\paragraph{On what the result says.} Forward current through a metal contact on an n-type semiconductor is described by an ideality factor $n$. When electrons cross the barrier by thermally assisted tunnelling, and the bias dependence of the prefactor is left out,
\begin{equation}
n=\frac{E_{00}}{kT}\coth\frac{E_{00}}{kT},\qquad
E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}} ,
\label{main}
\end{equation}
and the first departure from $n=1$ is
\begin{equation}
n\simeq 1+\frac13\left(\frac{E_{00}}{kT}\right)^2 .
\label{onset}
\end{equation}
Here $q>0$ is the elementary charge, $N$ the density of ionised donors, $m$ the effective mass, $\varepsilon$ the permittivity of the semiconductor and $k$ the Boltzmann constant. The comments below derive both equations and find the condition under which \eqref{onset} follows from the current integral. That condition contains the height of the barrier as well as the ratio
\begin{equation}
x=\frac{E_{00}}{kT}.
\end{equation}

\paragraph{On the premises.} The donors are uniform and the depletion layer has a sharp edge. The barrier height at the metal does not depend on bias, so image-force lowering and interface layers are excluded. The whole applied voltage $V$ falls across the depletion layer, with $V>0$ in the forward direction. The band is parabolic with one isotropic mass, and the wavevector parallel to the interface is conserved. Occupations have the Boltzmann form. An electron whose energy of motion normal to the interface lies below the barrier top is transmitted with the WKB probability $e^{-\theta}$; one above the top is transmitted with probability 1.

\paragraph{On the definition of $n$.} Let $E$ be the energy of normal motion, counted from the conduction-band edge in the neutral semiconductor, and let $\xi$ be the distance from the Fermi level up to that edge. Under forward bias the Fermi level of the metal lies $qV$ below that of the semiconductor. At equal energy the occupation on the metal side is therefore $e^{-qV/kT}$ times that on the semiconductor side. The transmission probability is the same in both directions, so the net current is
\begin{equation}
J=J_{\mathrm f}\left(1-e^{-qV/kT}\right),
\end{equation}
where $J_{\mathrm f}$ is the flow from semiconductor to metal. This suggests a definition of $n$ from which the return flow has been removed:
\begin{equation}
\frac1n=\frac{kT}{q}\frac{d}{dV}\ln\frac{J}{1-e^{-qV/kT}}
=\frac{kT}{q}\frac{d\ln J_{\mathrm f}}{dV}.
\label{defn}
\end{equation}
With this definition there is no need to demand $qV\gg kT$.

\paragraph{On the shape of the barrier.} Let $z$ be the distance from the metal and $U(z)$ the conduction-band edge, counted from its value in the neutral region. Poisson's equation for the charge density $qN$ reads $U''=q^2N/\varepsilon$. At the depletion edge $z=w$ both $U$ and $U'$ vanish. Hence
\begin{equation}
U(z)=U_b\left(1-\frac zw\right)^2,\qquad
w=\sqrt{\frac{2\varepsilon U_b}{q^2N}} ,
\label{barrier}
\end{equation}
where $U_b$ is the band bending. Because the barrier height at the metal is fixed, $U_b=U_0-qV$, with $U_0$ the band bending at zero bias. The bias enters $J_{\mathrm f}$ through $U_b$ alone, since $\xi$ belongs to the neutral semiconductor.

\paragraph{On the tunnelling exponent.} The WKB exponent is
\begin{equation}
\theta(E)=\frac2\hbar\int_0^{z_E}\sqrt{2m\,[U(z)-E]}\;dz ,\qquad U(z_E)=E .
\end{equation}
With $y=1-z/w$ it becomes
\begin{equation}
\theta=\frac{2w\sqrt{2mU_b}}{\hbar}\int_{\sqrt{E/U_b}}^{1}\sqrt{y^2-\frac{E}{U_b}}\;dy .
\end{equation}
Insertion of $w$ from \eqref{barrier} gives
\begin{equation}
\frac{w\sqrt{2mU_b}}{\hbar}=\frac{2U_b}{q\hbar}\sqrt{\frac{m\varepsilon}{N}}=\frac{U_b}{E_{00}} ,
\end{equation}
and this is where the energy $E_{00}$ comes from. The remaining integral becomes elementary when the energy is labelled by a number $t$ through
\begin{equation}
E=\frac{U_b}{\cosh^2 t},\qquad 0<t<\infty .
\label{label}
\end{equation}
The barrier top is $t=0$, and the band edge is approached as $t\to\infty$. Put $y=\cosh s/\cosh t$, so that $s$ runs from 0 to $t$:
\begin{equation}
\int_{1/\cosh t}^{1}\sqrt{y^2-\frac1{\cosh^2t}}\;dy
=\frac{1}{\cosh^2t}\int_0^t\sinh^2 s\,ds
=\frac12\left(\tanh t-\frac{t}{\cosh^2t}\right).
\end{equation}
Therefore
\begin{equation}
\theta=\frac{U_b}{E_{00}}\left(\tanh t-\frac{t}{\cosh^2t}\right).
\label{theta}
\end{equation}

\paragraph{On the slope of the exponent.} Differentiate \eqref{theta} and \eqref{label} with respect to $t$ at fixed $U_b$:
\begin{equation}
\frac{d\theta}{dt}=\frac{U_b}{E_{00}}\,\frac{2t\tanh t}{\cosh^2t},\qquad
\frac{dE}{dt}=-U_b\,\frac{2\tanh t}{\cosh^2t}.
\end{equation}
The quotient is
\begin{equation}
\frac{d\theta}{dE}=-\frac{t}{E_{00}} .
\label{slope}
\end{equation}
The label $t$ thus measures how fast the tunnelling exponent falls with energy, in units of $1/E_{00}$. This property makes the search for the dominant energy a one-line step.

\paragraph{On the current integral.} The flow from the semiconductor is a sum over incoming states, each weighted by its normal velocity, its occupation and its transmission. Integration over the parallel motion gives a factor $kT$, and
\begin{equation}
J_{\mathrm f}=\frac{qm\,kT}{2\pi^2\hbar^3}\,e^{-\xi/kT}
\left[\int_0^{U_b}e^{-E/kT-\theta(E)}\,dE+kT\,e^{-U_b/kT}\right].
\end{equation}
The last term comes from electrons that pass above the barrier. Define $b=U_b/kT$ and
\begin{equation}
G(t)=\frac1{\cosh^2t}+\frac1x\left(\tanh t-\frac t{\cosh^2t}\right).
\label{G}
\end{equation}
Since $U_b/E_{00}=b/x$, the exponent $E/kT+\theta$ equals $bG$. The bracket is then $kT\,I(b)$, with
\begin{equation}
I(b)=b\int_0^\infty e^{-bG(t)}\,\frac{2\tanh t}{\cosh^2t}\,dt+e^{-b}.
\label{I}
\end{equation}
All bias dependence now sits in $b=(U_0-qV)/kT$, and $G$ does not contain the bias. Definition \eqref{defn} becomes
\begin{equation}
\frac1n=-\frac{d\ln I}{db}.
\label{ninv}
\end{equation}

\paragraph{On the energy at which electrons cross.} By \eqref{slope}, the exponent $E/kT+\theta$ has the derivative $1/kT-t/E_{00}$ with respect to $E$. It vanishes at
\begin{equation}
t=x,\qquad E_m=\frac{U_b}{\cosh^2x} .
\end{equation}
As $E$ rises, $t$ falls and the derivative grows, so the exponent is convex in $E$ and the stationary point is its minimum. Two opposing rates balance there: a small rise in energy reduces the population by as large a factor as it increases the transmission. At $t=x$ the first term in \eqref{G} cancels against the last, which leaves
\begin{equation}
G_m=\frac{\tanh x}{x}.
\label{Gm}
\end{equation}
The dominant exponential of the current is therefore
\begin{equation}
e^{-bG_m}=\exp\left(-\frac{U_b}{E_0}\right)=\exp\left(-\frac{U_0-qV}{E_0}\right),\qquad
E_0=E_{00}\coth\frac{E_{00}}{kT}.
\end{equation}
If the prefactor is held constant, \eqref{defn} gives $1/n=kT/E_0$. This is \eqref{main}. The hyperbolic cotangent is the trace left by the shift of $E_m$ with temperature.

\paragraph{On the prefactor that was held constant.} Let $e=E/U_b$. From \eqref{slope}, $dG/de=1-t/x$, and a second differentiation gives, at the minimum,
\begin{equation}
\left.\frac{d^2G}{de^2}\right|_{t=x}=\frac{\cosh^3x}{2x\sinh x}.
\end{equation}
For fixed $x>0$ and $b\to\infty$, Laplace's method replaces the integral in \eqref{I} by a Gaussian integral around this minimum. Because $\tanh x<x$, the term $e^{-b}$ is exponentially smaller than $e^{-bG_m}$, and
\begin{equation}
I(b)\simeq\frac{2\sqrt{\pi b\,x\tanh x}}{\cosh x}\;e^{-b\tanh x/x}.
\label{laplace}
\end{equation}
The prefactor varies as $\sqrt b$, that is, as $\sqrt{U_b}$. To obtain $n$, differentiate under the integral sign. This gives $1/n=\langle G\rangle-1/b$, up to exponentially small terms, where the average is taken over $e$ with weight $e^{-bG}$. Near a quadratic minimum $\langle G\rangle=G_m+1/(2b)$ to first order in $1/b$. Hence
\begin{equation}
\frac1n\simeq\frac{\tanh x}{x}-\frac{kT}{2U_b}.
\label{npref}
\end{equation}
The second term is the contribution of the prefactor. It has the same sign as the tunnelling departure from unity: both lower $1/n$ and raise $n$.

\paragraph{On the expansion of $x\coth x$.} The partial-fraction series of the hyperbolic cotangent gives, for every $x>0$,
\begin{equation}
x\coth x=1+\sum_{j=1}^{\infty}\frac{2x^2}{x^2+j^2\pi^2}.
\end{equation}
Dropping $x^2$ from each denominator raises each term. With $\sum_j j^{-2}=\pi^2/6$ the result is $x\coth x<1+x^2/3$. The amount by which the sum was raised is
\begin{equation}
\sum_{j=1}^{\infty}\frac{2x^4}{j^2\pi^2(x^2+j^2\pi^2)}
<\frac{2x^4}{\pi^4}\sum_{j=1}^{\infty}\frac1{j^4}=\frac{x^4}{45},
\end{equation}
where $\sum_j j^{-4}=\pi^4/90$ was used. Together,
\begin{equation}
1+\frac{x^2}{3}-\frac{x^4}{45}<x\coth x<1+\frac{x^2}{3}.
\label{bounds}
\end{equation}
The quadratic form thus overstates the excess $x\coth x-1$, by less than $x^4/45$. This settles the expansion of \eqref{main}. Whether the current follows \eqref{main} when $x$ is small is a separate question, because Laplace's method was applied at fixed $x$.

\paragraph{On the second condition hidden in $E_{00}\ll kT$.} As $x$ falls, the minimum at $t=x$ moves towards the barrier top at $t=0$. Expand \eqref{G} for small $t$, using $\tanh t-t/\cosh^2t=2t^3/3+\dots$, and set $t=x\tau$:
\begin{equation}
b\,(G-1)\simeq-\Lambda\left(\tau^2-\frac23\tau^3\right),\qquad
\Lambda=bx^2=\frac{U_bE_{00}^2}{(kT)^3}.
\label{Lambda}
\end{equation}
For $x\to0$ at fixed $\Lambda$ the integral becomes $I=e^{-b}F(\Lambda)$, with
\begin{equation}
F(\Lambda)=1+\Lambda\int_0^\infty2\tau\,\exp\left[\Lambda\left(\tau^2-\frac23\tau^3\right)\right]d\tau .
\label{F}
\end{equation}
Since $d\Lambda/db=x^2$ at fixed $x$, equation \eqref{ninv} gives
\begin{equation}
1-\frac1n\simeq x^2\,\frac{d\ln F}{d\Lambda}.
\label{scaled}
\end{equation}
The left side equals $n-1$ to leading order. The shape of the onset is therefore decided by $\Lambda$.

\paragraph{On large $\Lambda$.} The exponent in \eqref{F} has its maximum at $\tau=1$, where its value is $\Lambda/3$ and its second derivative is $-2\Lambda$. Hence $F\simeq2\sqrt{\pi\Lambda}\,e^{\Lambda/3}$, and
\begin{equation}
n-1\simeq\frac{x^2}{3}\left(1+\frac{3}{2\Lambda}\right).
\label{window}
\end{equation}
The term $3/(2\Lambda)$ is the prefactor term of \eqref{npref} measured against $x^2/3$. Leaving out the prefactor is thus justified by the same condition that keeps the minimum clear of the barrier top. The onset law \eqref{onset} requires $x\ll1$ and $\Lambda\gg1$ together:
\begin{equation}
\sqrt{\frac{kT}{U_b}}\ll\frac{E_{00}}{kT}\ll1 .
\end{equation}

\paragraph{On small $\Lambda$.} Let $E_{00}\to0$ while $U_b$ and $T$ stay fixed. Then $\Lambda\to0$. Substitute $v=(2\Lambda/3)^{2/3}\tau^2$ in \eqref{F}. The cubic term becomes $-v^{3/2}$, the quadratic term becomes $(9\Lambda/4)^{1/3}v$ and drops out of the limit, and
\begin{equation}
F\simeq1+\left(\frac{9\Lambda}{4}\right)^{1/3}\int_0^\infty e^{-v^{3/2}}dv
=1+\left(\frac{9\Lambda}{4}\right)^{1/3}\Gamma\left(\frac53\right).
\end{equation}
Equation \eqref{scaled} then yields
\begin{equation}
n-1\simeq\frac13\,\Gamma\left(\frac53\right)\left(\frac94\right)^{1/3}\left(\frac{E_{00}}{U_b}\right)^{2/3}.
\label{small}
\end{equation}
Within the stated premises the last approach to $n=1$ follows a power $2/3$ and not a square. The quadratic law belongs to the window in which the current already flows by tunnelling below the top, while $E_{00}$ is still small compared with $kT$.

\paragraph{On a contact of the Ni/4H-SiC kind.} Take a model of a nickel contact on n-type 4H-SiC at 300 K with an ionised donor density of 10¹⁸ cm$^{-3}$. The relative permittivity is assumed to be 10, the effective mass 0.4 free-electron masses, and the band bending at the bias where the slope is read 1.4 eV. The results are those of this model. The two energies to compare are
\begin{itemize}
\item $kT$: 25.9 meV;
\item $E_{00}$: 9.28 meV.
\end{itemize}
Their ratio is $x=$ 0.359. Equation \eqref{main} gives $n=$ 1.0426, and the quadratic form \eqref{onset} gives $n=$ 1.0430. The two differ by 3.7 × 10⁻⁴, below the bound $x^4/45=$ 3.7 × 10⁻⁴ from \eqref{bounds}.

The second condition needs the barrier. Here $b=$ 54.2 and $\Lambda=$ 6.98, so the prefactor term in \eqref{window} is $3/(2\Lambda)=$ 0.21 of the quadratic term. The dominant energy lies $U_b\tanh^2x$ below the barrier top, which is 166 meV. With the prefactor included, \eqref{npref} gives $n=$ 1.0528. Numerical evaluation of \eqref{I} and \eqref{ninv}, with the flow above the barrier included, gives $n=$ 1.0531. This is larger than the value from \eqref{main}, which accounts for 80 percent of the excess $n-1$ of the integral. At this doping and temperature the model contact shows the tunnelling onset as $n=$ 1.043 when the prefactor is held constant, and its bias dependence adds 0.010 to that value.

The donor density $N$ is varied in the plot of $n-1$, with the temperature held at 300 K, the band bending at 1.4 eV, the relative permittivity at 10 and the effective mass at 0.4 free-electron masses. At high doping the current integral lies slightly above \eqref{main}. Towards low doping it departs from that curve and approaches the power law \eqref{small}, so that \eqref{main} falls far below the excess given by the integral.

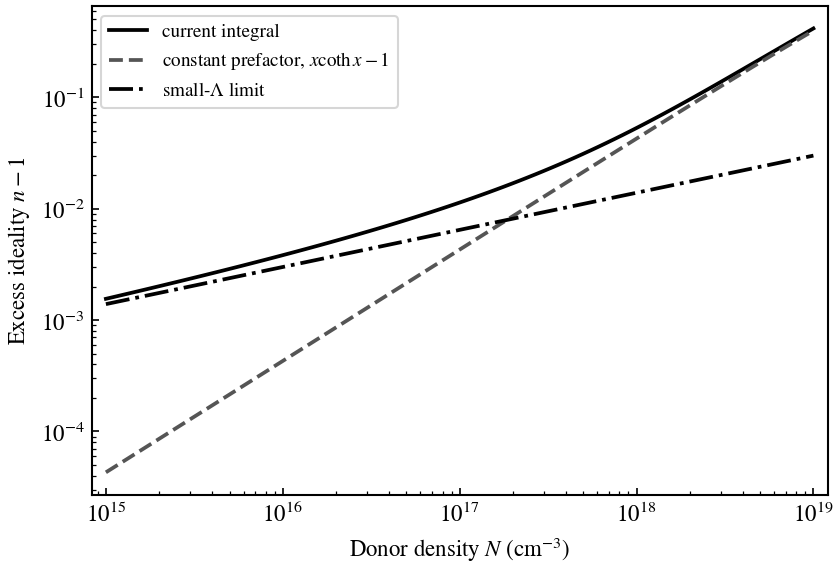

